# Reflow of a step in a deposited glass film: what changes the slope, and by how much

A glass film deposited by CVD on a flat substrate has a small step in its surface. The wafer is held in a furnace for 60 min at 850 °C, and surface tension smooths the step by viscous flow.

**If one condition is changed, does the slope left at the centre of the step rise or fall, and by what factor?**

## Model and conventions

The coordinate $x$ runs across the step, $z$ is the height above the substrate, and $t$ is the time since the flow began. The local thickness is $H(x,t)=h+u(x,t)$, where $h$ is the mean of the levels on the two sides. The surface rises by $d$ towards positive $x$. Subscripts $x$, $z$ and $t$ denote partial derivatives.

The premises are these:

- The glass is an incompressible Newtonian liquid with uniform viscosity $\eta$ and uniform surface tension $\gamma$.
- Surface tension is the sole driving force. Inertia, gravity and evaporation are left out.
- The glass does not slip on the rigid substrate, and its free surface carries no shear stress.
- The step is straight, isolated and small, $d\ll h$.
- The profile varies over a lateral length $\ell\gg h$, so that the lubrication approximation applies. A sharp step serves as the initial condition of the resulting equation, and $\ell\gg h$ is required of the relaxed profile.

## The quarter-power law

For small slopes, the pressure in the glass relative to the furnace gas is the Laplace pressure $p=-\gamma H_{xx}$. It is positive under the convex upper edge of the step and negative under the concave foot, so glass flows from the high side to the low side.

In the lubrication approximation $p$ is independent of $z$, and the horizontal velocity $v$ obeys $\eta v_{zz}=p_x$. With $v=0$ at $z=0$ and $v_z=0$ at $z=H$, the velocity and the volume flux per unit length of step are

$$v=\frac{p_x}{2\eta}\left(z^2-2Hz\right),\qquad Q=\int_0^H v\,dz=\frac{\gamma H^3}{3\eta}H_{xxx}.$$

Conservation of volume requires $H_t=-Q_x$. To first order in $u/h$ this becomes

$$u_t=-B\,u_{xxxx},\qquad B=\frac{\gamma h^3}{3\eta}. \tag{1}$$

A Fourier component of wavenumber $k$ therefore decays as $e^{-Bk^4t}$. The slope $u_x$ also obeys (1). For the initial step $u=(d/2)\,\mathrm{sgn}\,x$ it starts as $d\,\delta(x)$, which contains all wavenumbers with equal weight. Letting each one decay and substituting $q=k\ell$ gives

$$u_x=\frac{d}{\ell}\,\Phi\!\left(\frac{x}{\ell}\right),\qquad \ell=(Bt)^{1/4},\qquad \Phi(\xi)=\frac1\pi\int_0^\infty e^{-q^4}\cos(q\xi)\,dq. \tag{2}$$

The profile is self-similar: it keeps its shape while its width grows with $\ell$. Since $|\cos q\xi|\le 1$, the steepest point is the centre, $x=0$. The substitution $y=q^4$ gives $\int_0^\infty e^{-q^4}dq=\Gamma(1/4)/4=\Gamma(5/4)$, so the centre slope is

$$S=\frac{\Gamma(5/4)}{\pi}\,\frac{d}{(Bt)^{1/4}}=\frac{\Gamma(5/4)}{\pi}\,d\left(\frac{3\eta}{\gamma h^3t}\right)^{1/4}, \tag{3}$$

with $\Gamma(5/4)/\pi$ = 0.2885.

The exponent can be recovered by a scaling argument, which is the tool for the predictions below. Spreading the step over a width $\ell$ means moving a volume of order $d\ell$ per unit length. The curvature is of order $d/\ell^2$, its gradient is of order $d/\ell^3$, and the flux is of order $Bd/\ell^3$. Volume divided by flux gives $t\sim\ell^4/B$, and the slope is of order $d/\ell$.

## The reference anneal

The film is a model glass with the following assumed parameters, and every number below is a result for this model.

| Assumed parameter | Value |
|---|---|
| Mean thickness $h$ | 300 nm |
| Step height $d$ | 15 nm |
| Surface tension $\gamma$, independent of temperature | 0.3 N/m |
| Viscosity $\eta_0$ at 850 °C | 10⁶ Pa s |
| Activation energy $E$ of the viscosity | 3 eV |

At all temperatures used here the viscosity is assumed to follow

$$\eta(T)=\eta_0\exp\!\left[\frac{E}{k_B}\left(\frac1T-\frac1{T_0}\right)\right], \tag{4}$$

where $T$ is the absolute temperature, $T_0$ = 1123.15 K and $k_B$ is Boltzmann's constant. The reference anneal is a hold of $t_0$ = 60 min at $T_0$, with instantaneous heating and cooling.

These values give $B$ = 0.00270 µm⁴/s, $\ell$ = 1.77 µm and a reference slope $S_0$ = 0.00245. The two ratios that the premises take as small are $d/h$ = 0.050 and $h/\ell$ = 0.17. Each change below starts afresh from this reference.

## 1. The hold is twice as long

**Reasoning.** More time moves more glass, so the slope falls. As the step widens, however, the volume to be moved grows as $\ell$ while the flux drops as $\ell^{-3}$. Doubling the time must gain much less than a factor of two.

**Calculation.** By (3), $S/S_0=2^{-1/4}$ = 0.841, a fall of 15.9 %. Halving the slope requires $(t/t_0)^{1/4}=2$, which is sixteen times the anneal time, or 960 min.

## 2. The furnace is at 900 °C

**Reasoning.** A hotter glass is less viscous, so the slope falls. The slope depends on $\eta^{1/4}$, so it responds with an activation energy of $E/4$. From (3) and (4),

$$\frac{d\ln S}{dT}=-\frac{E}{4k_BT^2},$$

which at $T_0$ is a fall of 0.69 % per kelvin. Holding this rate constant over the rise of 50 K predicts $S/S_0\approx$ 0.708. The rate weakens as $T$ grows, so the full result should lie above this estimate.

**Calculation.** At the new temperature $T_1$,

$$\frac{S}{S_0}=\exp\!\left[-\frac{E}{4k_B}\left(\frac1{T_0}-\frac1{T_1}\right)\right].$$

The viscosity drops by a factor of 3.75, and $S/S_0$ = 0.719, a fall of 28.1 %. The same slope would take 225 min at the reference temperature.

## 3. The glass has another viscosity or surface tension

**Reasoning.** Surface tension drives the flow and viscosity resists it. They enter (1) through the ratio $\gamma/\eta$, which multiplies the time. Lowering the viscosity acts as a longer anneal and flattens the step. Lowering the surface tension acts as a shorter anneal and leaves it steeper.

**Calculation.** With an assumed viscosity $\eta_1$ = 2 × 10⁵ Pa s at the reference temperature, $S/S_0=(\eta_1/\eta_0)^{1/4}$ = 0.669. With the original viscosity and an assumed surface tension $\gamma_1$ = 0.2 N/m, $S/S_0=(\gamma/\gamma_1)^{1/4}$ = 1.11.

## 4. The film or the step is twice as large

**Reasoning.** A thicker film offers a wider channel, and its surface lies farther from the wall that holds the glass back. The cross-section grows as $h$ and the mean velocity as $h^2$, so a thicker film under the same step flattens it further.

A higher step doubles both the volume to be moved and the flux that moves it. The width $\ell$ is then unchanged, and the slope doubles.

If thickness and step are doubled together, the two effects compete. To settle the sign, write

$$\frac{\ell}{h}=\left(\frac{\gamma t}{3\eta h}\right)^{1/4}.$$

The film measures time in units of $\eta h/\gamma$, and this unit doubles. The enlarged film at $t_0$ is thus a magnified copy of the reference film at $t_0/2$. Magnification preserves slopes, so the enlarged film ends up steeper.

**Calculation.** Equation (3) gives:

- for $h$ doubled at fixed $d$, $S/S_0=2^{-3/4}$ = 0.595;
- for $d$ doubled at fixed $h$, $S/S_0=2$;
- for both doubled, $S/S_0=2^{1/4}$ = 1.19.

## 5. The furnace ramps up and down

Let the wafer be heated from 700 °C, called $T_L$ on the absolute scale, at a constant rate $r$ = 5 K/min. After the unchanged hold it is cooled to $T_L$ at the same rate. No flow is counted outside this cycle.

**Reasoning.** Glass flows during the ramps, so the slope falls. Each ramp lasts 30 min, and together they double the time in the furnace. The glass is more viscous on the ramps than during the hold, so the gain must be smaller than in change 1.

**Calculation.** When $B$ depends on time, a Fourier component decays as $\exp(-k^4\int B\,dt)$. Equations (2) and (3) then hold with $Bt$ replaced by $\int B\,dt$, and each ramp is worth an extra hold time

$$\Delta t=\frac1r\int_{T_L}^{T_0}\exp\!\left[-\frac{E}{k_B}\left(\frac1T-\frac1{T_0}\right)\right]dT<\frac{k_BT_0^2}{Er}.$$

The bound follows from $1/T-1/T_0\ge(T_0-T)/T_0^2$ and equals 7.25 min. Numerical integration gives $\Delta t$ = 6.78 min. Hence $S/S_0=(1+2\Delta t/t_0)^{-1/4}$ = 0.950, a fall of 5.0 %.

## 6. The step starts with a rounded edge

Let the initial slope be a Gaussian with area $d$ and standard deviation $w$ = 600 nm.

**Reasoning.** Rounding reduces every Fourier component of nonzero wavenumber, so the centre slope falls. It acts mainly on wavenumbers above $1/w$, while the anneal removes those above $1/\ell$. For $w<\ell$ the anneal removes most of the affected components anyway, and the effect should be of order $(w/\ell)^2$.

**Calculation.** The initial spectrum gains a factor $e^{-k^2w^2/2}$, so

$$\frac{S}{S_0}=\frac{1}{\Gamma(5/4)}\int_0^\infty e^{-q^4}\,e^{-q^2w^2/2\ell^2}\,dq\;\ge\;1-\frac{\Gamma(3/4)}{2\,\Gamma(1/4)}\,\frac{w^2}{\ell^2}.$$

The inequality uses $e^{-y}\ge1-y$ and $\int_0^\infty q^2e^{-q^4}dq=\Gamma(3/4)/4$. With $w/\ell$ = 0.340, it limits the fall to 1.95 %, and the integral gives 1.91 %. The bound also shows that the slope of a rounded step approaches (3) as $w/\ell\to0$.

## 7. A second step lies nearby

Let the surface step down again by $d$ at $x=a$, forming a ridge. Here $S$ denotes the slope at $x=0$, the original position of the rising edge.

**Reasoning.** Equation (1) is linear, so the slopes of the two steps add. For $a\ll\ell$ they nearly cancel, and $S$ falls.

The sign can reverse for a wider ridge. The Fourier transform of $\Phi$ is $e^{-q^4}$, whose second derivative vanishes at $q=0$. It follows that $\int_{-\infty}^{\infty}\xi^2\Phi\,d\xi=0$. Since $\Phi$ is positive near the origin, it must be negative somewhere else. A falling step placed at such a distance steepens the rising one.

**Calculation.** Superposing two solutions of the form (2), with $\Phi$ even, gives

$$\frac{S}{S_0}=1-\frac{\Phi(a/\ell)}{\Phi(0)}.$$

For $a$ = 3 µm, $a/\ell$ = 1.70 and $S/S_0$ = 0.409. For $a$ = 8 µm, $a/\ell$ = 4.53 and $S/S_0$ = 1.10, so the slope is larger than that of the isolated step. Between these widths $\Phi$ passes through zero at $a/\ell$ = 3.45, or $a$ = 6.10 µm, where the second step leaves $S$ unchanged.

Compared with the isolated step after the same reference anneal ($\ell$ = 1.77 µm), a ridge has a smaller slope at $x=0$ when it is narrower than 6.10 µm and a larger one when it is somewhat wider. The plot of $S/S_0$ against $a$ rises from zero, overshoots to a maximum close to the 8 µm ridge, and then settles towards 1 in a rapidly damped oscillation.

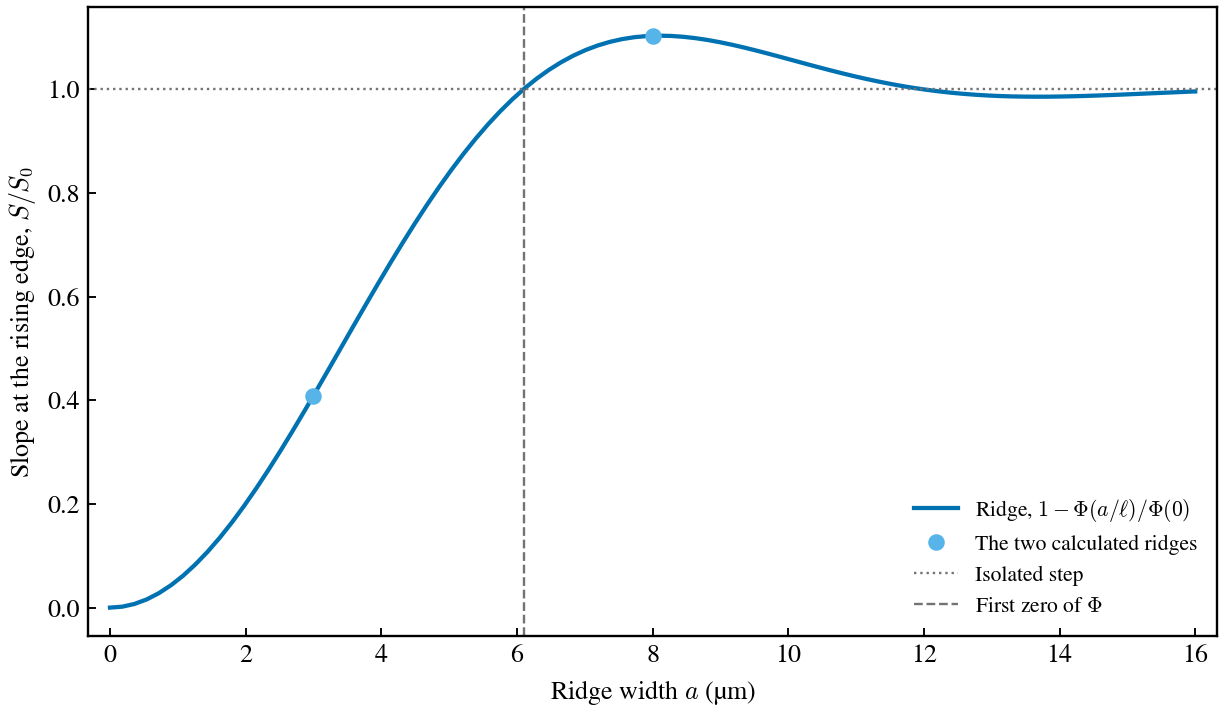

## The responses side by side

| Change | $\ell$ (µm) | $S/S_0$ | Slope |
|---|---|---|---|
| Reference | 1.77 | 1 | |
| Hold doubled | 2.10 | 0.841 | falls |
| Furnace at 900 °C | 2.46 | 0.719 | falls |
| Viscosity lowered to 2 × 10⁵ Pa s | 2.64 | 0.669 | falls |
| Surface tension lowered to 0.2 N/m | 1.60 | 1.11 | rises |
| Thickness doubled | 2.97 | 0.595 | falls |
| Step height doubled | 1.77 | 2 | rises |
| Thickness and step doubled | 2.97 | 1.19 | rises |
| Ramps added | 1.86 | 0.950 | falls |
| Edge rounded | 1.77 | 0.981 | falls |
| Ridge 3 µm wide | 1.77 | 0.409 | falls |
| Ridge 8 µm wide | 1.77 | 1.10 | rises |

For small changes in the geometry and the hold of an isolated sharp step in the same glass, (3) and (4) combine to first order into

$$\frac{\delta S}{S}=\frac{\delta d}{d}-\frac34\,\frac{\delta h}{h}-\frac14\,\frac{\delta t}{t}-\frac{E}{4k_BT}\,\frac{\delta T}{T}.$$

A deposited film that is 1 % too thin, under the same step, is therefore compensated by a hold 3 % longer or by a furnace 1.1 K hotter.

Halving the slope at fixed step height requires $Bt$ to grow sixteenfold. In the model this is achieved by a hold of 960 min, by a film $2^{4/3}$ times as thick (756 nm), or by the temperature that satisfies $1/T=1/T_0-(k_B/E)\ln16$, which is 960 °C.